# Participation ratio of quasi-1D wires and banded matrices

**Conventions.** Units have $\hbar=1$. An isolated wire has length $L$, cross-section $A$, volume $V=AL$, diffusion constant $D$ and density of states $\nu$ per volume, energy and spin state. The symmetry index is $\beta=2$ for broken time-reversal symmetry and $\beta=1$ for time-reversal symmetry without spin-orbit coupling. The inverse participation ratio of a normalised state is $P_2=\int|\psi|^4\,d^3r$. Brackets average over disorder and over states near the energy $E$. The localisation scale is

$$\xi=\beta\pi\nu AD .$$

**Premises.** The wire is described by the one-dimensional supersymmetric sigma model: disorder is weak, there are many transverse channels, and diffusion makes the sigma-model field uniform across the section. No restriction is placed on $L/\xi$.

## Problem 1: the transfer equation

For $\beta=2$ the radial Laplacian of the sigma model, acting on functions of the noncompact variable $\lambda_1$ alone, is

$$\Delta=(\lambda_1-\lambda)^2\,\partial_{\lambda_1}\frac{\lambda_1^2-1}{(\lambda_1-\lambda)^2}\,\partial_{\lambda_1},\qquad |\lambda|\le1 .$$

Statistics of a single eigenstate come from $\lambda_1\to\infty$ at fixed $u=k\lambda_1$, with $k\to0$. A segment $dx$ then adds $\xi^{-1}\Delta W\,dx$ and the source term $-uAW\,dx$ to the partition function $W$. Find the equation for $W$.

**Solution.** Substituting $\lambda_1=u/k$ gives

$$\Delta=(u-k\lambda)^2\,\partial_u\frac{u^2-k^2}{(u-k\lambda)^2}\,\partial_u\;\longrightarrow\;u^2\partial_u^2 .$$

With $\tau=x/\xi$ and $z=uA\xi$,

$$\partial_\tau W=(z^2\partial_z^2-z)W,\qquad W(z,0)=1,$$

where the initial condition describes a closed end. At $z=0$ the equation keeps $W(0,\tau)=1$.

## Problem 2: from intensities to one integral

Let a point lie at distances $\xi\tau_1$ and $\xi\tau_2$ from the two ends, so $\tau_1+\tau_2=\tau=L/\xi$. For $\beta=2$ the sigma model gives the probability density of $u=|\psi|^2$ there as

$$p(u)=\frac1V\frac{d^2Y}{du^2},\qquad Y=W(uA\xi,\tau_1)\,W(uA\xi,\tau_2).$$

Express $\langle P_2\rangle$ through $W$.

**Solution.** Integrating by parts once gives $\langle u\rangle=Y(0)/V=1/V$, as normalisation of $\psi$ requires. Integrating twice gives $\langle u^2\rangle=(2/V)\int_0^\infty Y\,du$. Integration over the wire uses $d^3r\to A\xi\,d\tau_1$ and $du=dz/(A\xi)$:

$$\langle P_2\rangle=\frac2V F(\tau),\qquad F(\tau)=\int_0^\tau d\tau_1\int_0^\infty dz\,W(z,\tau_1)W(z,\tau-\tau_1).$$

## Problem 3: evaluating the integral for any length

Find $F(\tau)$ without expanding in $\tau$.

**Solution.** Let $f(z)=\int_0^\infty e^{-s\tau}W\,d\tau$ with $s>0$. The convolution theorem turns $F$ into

$$\hat F(s)=\int_0^\infty f^2\,dz,$$

and the transfer equation becomes

$$z^2f''=(z+s)f-1 .$$

Define

$$\Phi=\tfrac12z(z-2s)f'^2-(1-sf+zf)f'+\tfrac12(1+s-z)f^2+f+\frac{(1-sf)^2}{z}.$$

Differentiating $\Phi$ and eliminating $f''$ with the equation for $f$ leaves

$$\Phi'=-\tfrac32f^2 .$$

So the boundary values suffice.

- For $z\to\infty$, $f\simeq1/z$, and every term of $\Phi$ vanishes.
- For $z\to0$, the regular homogeneous solution scales as $z^{\alpha}$ with $\alpha=\tfrac12(1+\sqrt{1+4s})>1$. Hence $f=1/s-z/s^2+o(z)$ and
$$\Phi(0)=\frac{1+s}{2s^2}+\frac1s=\frac1{2s^2}+\frac3{2s}.$$

Therefore

$$\hat F(s)=\tfrac23\Phi(0)=\frac1s+\frac1{3s^2}\quad\Longrightarrow\quad F(\tau)=1+\frac\tau3 .$$

*Check at $s=2$.* The solution is then $f=[1-z^{3/2}K_3(2\sqrt z)]/z$, with $K_3$ a modified Bessel function. Numerical integration of $f^2$ gives 0.58333, and the formula gives 0.58333.

*Check for long wires.* The stationary solution is $W=2\sqrt z\,K_1(2\sqrt z)$, and $\int_0^\infty W^2dz=1/3$ reproduces the slope of $F$.

## Problem 4: both symmetry classes

In the sigma model the intensity factorises as $u=wt$. The local factor $t$ has mean 1 and is independent of the smooth envelope $w$. It follows the Porter–Thomas law: $e^{-t}$ for $\beta=2$ and $e^{-t/2}/\sqrt{2\pi t}$ for $\beta=1$. The law of $w$ depends on $\beta$ only through $\xi$. Extend the result to $\beta=1$.

**Solution.** Both densities have $\langle t^2\rangle=1+2/\beta$. For $\beta=2$, dividing $\langle P_2\rangle=(2/V)F(\tau)$ by $\langle t^2\rangle=2$ gives $\int\langle w^2\rangle d^3r=(1+L/3\xi)/V$. By the premise this holds for $\beta=1$ too, with its own $\xi$. Hence

$$\boxed{\langle P_2\rangle=\Big(1+\frac2\beta\Big)\frac1V\Big[1+\frac{L}{3\xi}\Big]}$$

For $L\ll\xi$ this is the value for an extended state. For $L\gg\xi$ it tends to $(1+2/\beta)/(3\xi A)$, which is independent of $L$.

## Problem 5: $\xi$ of a banded matrix

An $N\times N$ matrix, complex Hermitian ($\beta=2$) or real symmetric ($\beta=1$), has independent Gaussian elements up to this symmetry. They have mean zero and $\langle|H_{ij}|^2\rangle=a$ for $|i-j|\le b$, and vanish otherwise. Thus $b$ counts the diagonals on one side of the main one. Take $1\ll b\ll N$ and $E$ inside the band. Find $\xi$.

**Solution.** The site spacing is 1, so $A=1$ and $V=L=N$, and $\nu$ becomes the density $\rho$ per site. Let

$$B_0=\sum_r a=(2b+1)a,\qquad B_2=\tfrac12\sum_r ar^2=\frac{b(b+1)}6B_0,$$

with $r$ running from $-b$ to $b$. For $b\gg1$ the averaged Green function obeys $G=1/(E-B_0G)$. With $\mathrm{Im}\,G_R=-\pi\rho$ this gives

$$\rho=\frac{\sqrt{4B_0-E^2}}{2\pi B_0},\qquad |G|^2=\frac1{B_0}.$$

The ladder sum for density relaxation has the denominator $1-a(q)\,G_R(E+\omega)G_A(E)$, where $a(q)=\sum_r a\,e^{iqr}\simeq B_0-B_2q^2$. To first order in $\omega$, $B_0G_RG_A=1+i\omega/(2\pi\rho B_0)$. The denominator is therefore

$$\frac{-i\omega+2\pi\rho B_2q^2}{2\pi\rho B_0},$$

so $D=2\pi\rho B_2$. Then

$$\xi=\beta\pi\rho D=2\beta\pi^2\rho^2B_2=\frac{\beta\,b(b+1)}3\Big(1-\frac{E^2}{4B_0}\Big).$$

At fixed $B_0$ and for $b\gg1$, $\xi\propto b^2\rho(E)^2$.

## Problem 6: application

Take $b=$ 20, states at the band centre $E=0$, and $N$ from 100 to 10000. Tabulate the mean $P_2=\sum_i|\psi_i|^4$ and locate the crossover.

**Solution.** At $E=0$, $3\xi=\beta b(b+1)$, so

$$N\langle P_2\rangle=\Big(1+\frac2\beta\Big)\Big[1+\frac{N}{\beta b(b+1)}\Big].$$

For given $\beta$ the right side depends on $N/[b(b+1)]$ alone, which is $N/b^2$ to leading order in $1/b$. The scales are $\xi=$ 280 sites for $\beta=2$ and 140 sites for $\beta=1$.

| $N$ | $N/b^2$ | $N\langle P_2\rangle$, $\beta=2$ | $1/\langle P_2\rangle$, $\beta=2$ | $1/\langle P_2\rangle$, $\beta=1$ |
|---|---|---|---|---|
| 100 | 0.250 | 2.24 | 44.7 | 26.9 |
| 300 | 0.750 | 2.71 | 111 | 58.3 |
| 1000 | 2.50 | 4.38 | 228 | 98.6 |
| 3000 | 7.50 | 9.14 | 328 | 123 |
| 10000 | 25.0 | 25.8 | 387 | 134 |

The two terms in the bracket are equal at $N=3\xi$, which is 840 for $\beta=2$ and 420 for $\beta=1$. As $N\to\infty$, $1/\langle P_2\rangle$ saturates at 420 and 140 sites respectively.

Both curves level off at large $N$, the one for $\beta=2$ at three times the height of the one for $\beta=1$. They show $1/\langle P_2\rangle$ from the sigma-model formula against $N$, with $b=$ 20 and $E=0$ held fixed. The vertical lines mark $N=3\xi$, where each curve has reached half of its limiting value.

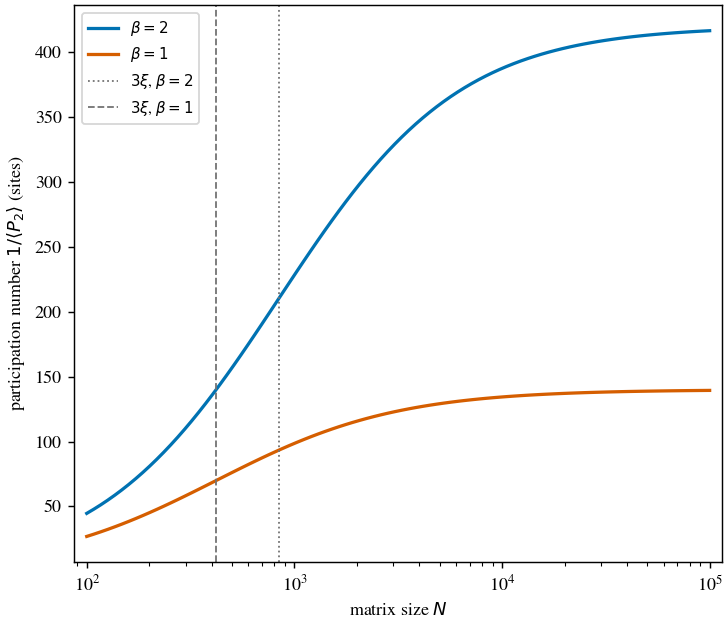

The premise $b\ll N$ enters through the row sum $B_0$, which is incomplete in the $b$ rows at each end. These rows are a fraction $2b/N=$ 0.4 of the matrix at $N=$ 100 and 0.004 at $N=$ 10000. The first table row is thus the value of the sigma-model formula outside the premise $b\ll N$.